\section*{Question}

\textbf{How do I extract the sticking probability and the hydrogen desorption constant from silane growth rates on Si(100)?}

I am working on an exercise about silicon growth from silane, SiH$_4$, on Si(100) at $T=1073$ K. The working pressure is 1 mTorr, and three more runs at the same temperature are supplied. The rates were made for the exercise and rounded as data are. They count the Si atoms deposited per unit area and time.

\begin{center}
\begin{tabular}{ccc}
run & pressure $p$ (mTorr) & growth rate $R$ (nm$^{-2}$\,s$^{-1}$)\\
\hline
1 & 1 & 35.2\\
2 & 2 & 64.5\\
3 & 20 & 310\\
4 & 100 & 546
\end{tabular}
\end{center}

Each rate has a relative standard deviation $\sigma_R=2\,\%$ and each pressure $\sigma_p=1\,\%$, and all these errors are independent. The gas is at the temperature of the surface and has the molecular mass $m=32.12$ amu; $T$ and $m$ are taken as free of error. I am told that silane needs two free surface sites to adsorb, and that hydrogen blocks sites and leaves by first-order kinetics. I have to find the sticking probability $S_0$ on the bare surface, the desorption constant $k$ and the hydrogen coverage at the working pressure, each with an error bar.

From run 1 to run 4 the pressure rises by a factor of 100 and the rate by a factor of 15.5, so the rate is neither constant nor proportional to the pressure. Can the model be inverted without a numerical fit? Which runs should I use, and how do the errors carry through? Can these data tell two-site from one-site blocking?

\section*{Answer}

The steady state has a closed solution, which can be rearranged into a straight line that two runs fix. I use runs 1 and 4 for the parameters and keep runs 2 and 3 to test the model.

\subsection*{The model and its steady state}

The results hold under the following premises, taken to apply in all four runs.

\begin{enumerate}
\item The surface has $N$ equivalent sites per unit area, each free or holding one H atom. The occupied fraction is $\theta$. Sites are occupied independently, so a given pair is free with probability $(1-\theta)^2$.
\item Silane is an ideal Maxwellian gas that does not react before it reaches the surface. A molecule that strikes the surface adsorbs with probability $S_0(1-\theta)^2$.
\item An adsorbed molecule decomposes at once. Its Si atom joins the crystal, leaving $N$ unchanged, and all four H atoms end up on surface sites.
\item Hydrogen leaves as H$_2$ and does not return. The loss is $kN\theta$ H \emph{atoms} per unit area and time, which defines $k$.
\item $S_0$ and $k$ are independent of coverage and pressure, and the rates are steady-state rates.
\end{enumerate}

By the Hertz--Knudsen formula the flux of molecules onto the surface is
\begin{equation}
F=\frac{p}{\sqrt{2\pi m k_BT}},
\label{eq:flux}
\end{equation}
which gives $F_1=1892$ nm$^{-2}$\,s$^{-1}$ in run 1. Each adsorption deposits one Si atom and four H atoms, so
\begin{equation}
R=S_0F(1-\theta)^2,\qquad
N\frac{d\theta}{dt}=4S_0F(1-\theta)^2-kN\theta .
\label{eq:balance}
\end{equation}
Define
\begin{equation}
B=\frac{kN}{4},\qquad a=\frac{B}{S_0F}=\frac{kN}{4S_0F}.
\end{equation}
The steady state then obeys $(1-\theta)^2=a\theta$, or $\theta^2-(2+a)\theta+1=0$. The two roots of this quadratic are positive and distinct and have product 1, so the smaller one is the coverage:
\begin{equation}
\theta=1+\frac a2-\sqrt{a+\frac{a^2}{4}},\qquad
R=\frac{kN\theta}{4}=B\theta .
\label{eq:forward}
\end{equation}
The right side of the hydrogen balance in \eqref{eq:balance} decreases monotonically for $0\le\theta\le1$, so the surface approaches this state from any initial coverage.

For small $a$, expansion of \eqref{eq:forward} gives $\theta=1-\sqrt a+\dots$, and for large $a$ it gives $\theta=1/a-2/a^2+\dots$. Hence
\begin{equation}
R=\frac{kN}{4}\left(1-\sqrt a+\dots\right)\quad(a\ll1),\qquad
R=S_0F\left(1-\frac2a+\dots\right)\quad(a\gg1).
\end{equation}
At high pressure the rate saturates at $B$, the ceiling set by hydrogen removal. At low pressure it tends to $S_0F$, the supply of silane that sticks to a bare surface.

\subsection*{Inversion}

The rate depends on $k$ and $N$ through their product, so growth rates determine $B$, and $k$ requires a value of $N$ from elsewhere. A single run does not determine $B$ either: for any $\theta$ with $0<\theta\le1-\sqrt{R/F}$, the choice $S_0=R/[F(1-\theta)^2]$, $B=R/\theta$ reproduces it and satisfies $S_0\le1$. Run 1 alone thus gives the bounds $S_0>R_1/F_1=0.0186$ and $B>R_1$ and leaves the coverage open between 0 and 0.86.

To combine runs, put $\theta=R/B$ into the first of equations \eqref{eq:balance} and take the square root:
\begin{equation}
y\equiv\sqrt{\frac RF}=\sqrt{S_0}\left(1-\frac RB\right).
\label{eq:line}
\end{equation}
Both $y$ and $R$ are known for each run. The points $(R,y)$ lie on a straight line that meets the $y$ axis at $\sqrt{S_0}$ and the $R$ axis at $B$. For a run $l$ at lower pressure and a run $h$ at higher pressure, these intercepts give
\begin{equation}
S_0=\left(\frac{y_lR_h-y_hR_l}{R_h-R_l}\right)^2,\qquad
B=\frac{y_lR_h-y_hR_l}{y_l-y_h}.
\label{eq:inverse}
\end{equation}
Along the line $y$ falls as $R$ rises, so $F=R/y^2$ rises with $R$. The model therefore requires $R_h>R_l$ and $y_h<y_l$, that is,
\begin{equation}
1<\frac{R_h}{R_l}<\frac{p_h}{p_l}.
\end{equation}
Conversely, these inequalities make both intercepts positive and give $B>R_h$, so both coverages lie between 0 and 1.

Runs 1 and 4 meet this condition. They have $y_1=0.1364$ and $y_4=0.05372$, and \eqref{eq:inverse} yields
\begin{equation}
S_0=0.0202,\qquad B=878\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
With an assumed site density $N=7$ nm$^{-2}$, a round parameter of the model, $k=4B/N=502$ s$^{-1}$. The values of $S_0$, $B$, $a$ and $\theta$ do not depend on this assumption. Equation \eqref{eq:forward} now gives the state of the surface in every run:

\begin{center}
\begin{tabular}{ccccc}
run & $a$ & $\theta$ & model $R$ (nm$^{-2}$\,s$^{-1}$) & role\\
\hline
1 & 23.0 & 0.0401 & 35.2 & fitted\\
2 & 11.5 & 0.0745 & 65.4 & predicted\\
3 & 1.15 & 0.358 & 315 & predicted\\
4 & 0.230 & 0.622 & 546 & fitted
\end{tabular}
\end{center}

\subsection*{How the errors carry through}

I work to first order in the relative errors. Let $\varepsilon_i=\delta\ln R_i$ and $\varphi_i=\delta\ln p_i=\delta\ln F_i$ be the errors of run $i$, counted as reading minus true value. Let $s=\delta\ln S_0$ and $b=\delta\ln B$ be the resulting errors of the parameters. The logarithm of the square of \eqref{eq:line} is $\ln R=\ln S_0+\ln F+2\ln(1-R/B)$, and its differential is
\begin{equation}
\varepsilon=s+\varphi-\frac{2\theta}{1-\theta}\,(\varepsilon-b).
\end{equation}
Solving for $\varepsilon$ gives
\begin{equation}
\varepsilon=\frac{1-\theta}{1+\theta}\,(s+\varphi)+\frac{2\theta}{1+\theta}\,b .
\label{eq:sens}
\end{equation}
The two weights add up to 1. The first is the local order of the growth rate in pressure, and the second is the sensitivity of the rate to desorption. That sensitivity is 0.0771 in run 1 and 0.767 in run 4, so run 1 responds mainly to $S_0$ and run 4 mainly to $B$.

Collect the errors of one run in a single quantity $u_i$, with variance $w_i^2$:
\begin{equation}
u_i=(1+\theta_i)\,\varepsilon_i-(1-\theta_i)\,\varphi_i,\qquad
w_i^2=(1+\theta_i)^2\sigma_R^2+(1-\theta_i)^2\sigma_p^2 .
\label{eq:u}
\end{equation}
For each of the two fitted runs, \eqref{eq:sens} becomes
\begin{equation}
(1-\theta_i)\,s+2\theta_i\,b=u_i .
\label{eq:linear}
\end{equation}
The determinant of this pair of equations is $2\Delta$, where $\Delta=\theta_h-\theta_l$, and the solution is
\begin{equation}
s=\frac{\theta_hu_l-\theta_lu_h}{\Delta},\qquad
b=\frac{(1-\theta_l)u_h-(1-\theta_h)u_l}{2\Delta}.
\label{eq:sb}
\end{equation}
Since $u_l$ and $u_h$ are independent, the variances and the covariance are
\begin{align}
\sigma_s^2&=\frac{\theta_h^2w_l^2+\theta_l^2w_h^2}{\Delta^2},\label{eq:vars}\\
\sigma_b^2&=\frac{(1-\theta_l)^2w_h^2+(1-\theta_h)^2w_l^2}{4\Delta^2},\label{eq:varb}\\
\operatorname{cov}(s,b)&=-\frac{\theta_h(1-\theta_h)w_l^2+\theta_l(1-\theta_l)w_h^2}{2\Delta^2}.
\end{align}
For runs 1 and 4, $w_1=2.3\,\%$ and $w_4=3.3\,\%$. These give $\sigma_s=2.5\,\%$, $\sigma_b=2.8\,\%$ and a correlation coefficient of $-0.35$. The correlation is negative because an error in either run moves $s$ and $b$ in opposite directions, as \eqref{eq:sb} shows. For the desorption constant, $\delta\ln k=b-\delta\ln N$, so at fixed $N$ its relative error is $\sigma_b$.

The coverage $\theta_l=R_l/B$ has the relative error $\varepsilon_l-b$. Here $b$ itself contains $\varepsilon_l$, so the terms must be collected before they are squared. Inserting \eqref{eq:u} and \eqref{eq:sb} gives
\begin{equation}
\delta\ln\theta_l=\frac{1-\theta_l}{2\Delta}
\left[(1+\theta_h)(\varepsilon_l-\varepsilon_h)-(1-\theta_h)(\varphi_l-\varphi_h)\right].
\label{eq:dtheta}
\end{equation}
The bracket has variance $2w_h^2$. The relative standard deviation of the coverage is therefore $(1-\theta_l)w_h/(\sqrt2\,\Delta)$, which is $3.8\,\%$ for run 1.

Calibration errors shared by the runs follow from the same equations. If both rates are off by the same fraction $\varepsilon$ and both pressures by the same fraction $\varphi$, then \eqref{eq:sb} and \eqref{eq:dtheta} reduce to
\begin{equation}
s=\varepsilon-\varphi,\qquad b=\varepsilon,\qquad \delta\ln\theta_l=0 .
\end{equation}
A pressure gauge that reads high by a constant factor thus lowers the inferred $S_0$ and leaves $B$ unchanged. The inferred coverage is unaffected by either calibration.

\subsection*{Why runs 1 and 2 are a poor pair}

The errors in \eqref{eq:sb} carry the factor $1/\Delta$, so the two runs need to differ in \emph{coverage}. When both coverages are much smaller than 1, \eqref{eq:varb} becomes
\begin{equation}
\sigma_b\simeq\frac{\sqrt{\sigma_R^2+\sigma_p^2}}{\sqrt2\,\Delta}.
\end{equation}
With the coverages in the table, runs 1 and 2 have $\Delta=0.0344$, against $\Delta=0.582$ for runs 1 and 4. Equations \eqref{eq:vars} and \eqref{eq:varb} then give $\sigma_s=5.7\,\%$ and $\sigma_b=45\,\%$ for the low-pressure pair, the latter 16 times its value for runs 1 and 4.

The same sensitivity appears without linearisation. Runs 1 and 2 inserted in \eqref{eq:inverse} give $B=719$ nm$^{-2}$\,s$^{-1}$. Lowering or raising $R_2$ by one standard deviation moves this to 569 or 954 nm$^{-2}$\,s$^{-1}$, respectively.

\subsection*{Testing the two-site law}

For a run $j$ left out of the fit, define the residual $d_j=\ln(R_j/R_j^{\mathrm{model}})$. Its scatter includes the errors of the two fitted runs. The left side of \eqref{eq:linear} is linear in $\theta$ and equals $u_l$ at $\theta_l$ and $u_h$ at $\theta_h$, so its value at $\theta_j$ is $(1-\lambda_j)u_l+\lambda_ju_h$, with $\lambda_j=(\theta_j-\theta_l)/\Delta$. Equation \eqref{eq:sens} then gives the error of the predicted rate, and subtracting that from $\varepsilon_j$ leaves
\begin{equation}
d_j=\frac{u_j-(1-\lambda_j)u_l-\lambda_ju_h}{1+\theta_j},\qquad
\sigma_{d_j}=\frac{\sqrt{w_j^2+(1-\lambda_j)^2w_l^2+\lambda_j^2w_h^2}}{1+\theta_j}.
\label{eq:resid}
\end{equation}
The data give $d_2=-1.4\,\%$ with a standard deviation of $3.0\,\%$, and $d_3=-1.5\,\%$ with a standard deviation of $2.6\,\%$. Both predictions agree with the data within one standard deviation.

For one-site blocking, keep the other premises and replace $(1-\theta)^2$ by $1-\theta$. With primes marking this alternative, the steady state has $R=S_0'F(1-\theta')=B'\theta'$, so
\begin{equation}
\frac1R=\frac{1}{S_0'F}+\frac{1}{B'} .
\label{eq:onesite}
\end{equation}
Runs 1 and 4 now give $S_0'=0.0197$ and $B'=640$ nm$^{-2}$\,s$^{-1}$. These are lower than the two-site values by $2.5\,\%$ and $27\,\%$, so the inferred desorption constant depends more strongly on the blocking law than the sticking probability does.

The differential of \eqref{eq:onesite} is $\varepsilon=(1-\theta')(s+\varphi)+\theta'b$. The derivation of \eqref{eq:resid} therefore carries over with the coverages $\theta'=R/B'$ of the one-site model, and with each factor $1+\theta$ in \eqref{eq:u} and \eqref{eq:resid} replaced by 1. For run 3 this model predicts $R=344$ nm$^{-2}$\,s$^{-1}$. The residual is $-10.5\,\%$ with a standard deviation of $2.5\,\%$. The one-site law thus misses run 3 by 4.1 standard deviations, while the two-site law reproduces it.

The test of the two blocking laws can be seen in a plot of $y=\sqrt{R/F}$ against $R$ at 1073 K, where the two-site law is the straight line \eqref{eq:line} and the one-site law is the curve $y=\sqrt{S_0'(1-R/B')}$, both drawn through runs 1 and 4. They start from nearly the same point on the $y$ axis but reach zero far apart, at $B=878$ and $B'=640$ nm$^{-2}$\,s$^{-1}$. Run 3, at $R=310$ nm$^{-2}$\,s$^{-1}$, lies close to the straight line and clearly below the one-site curve.

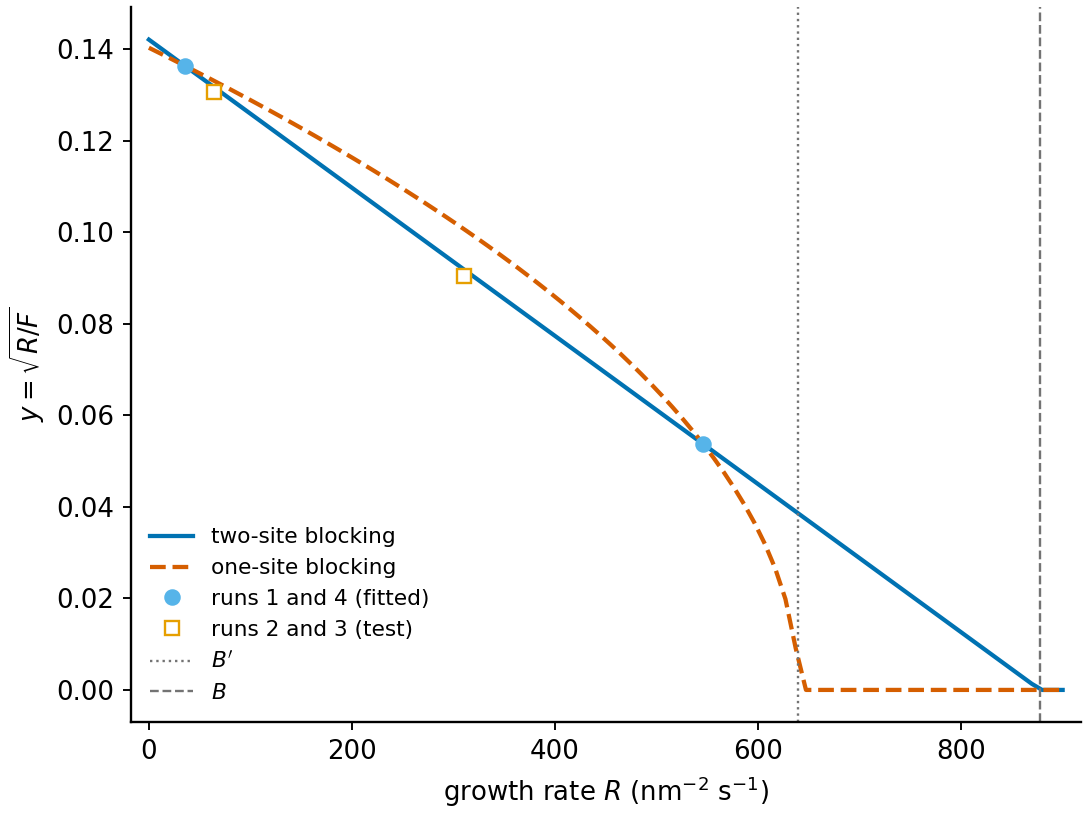

\subsection*{Result}

Within the two-site model, the exercise data at 1073 K give, with errors of one standard deviation,
\begin{equation}
S_0=0.0202\pm0.0005,\qquad
\frac{kN}{4}=(878\pm25)\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
For the assumed site density, the model's desorption constant is $k=(502\pm14)$ s$^{-1}$. At the working pressure of 1 mTorr the hydrogen coverage is
\begin{equation}
\theta=0.0401\pm0.0015,
\end{equation}
and site blocking holds the growth rate below the bare-surface value $S_0F$ by the fraction $1-(1-\theta)^2=7.9\,\%$.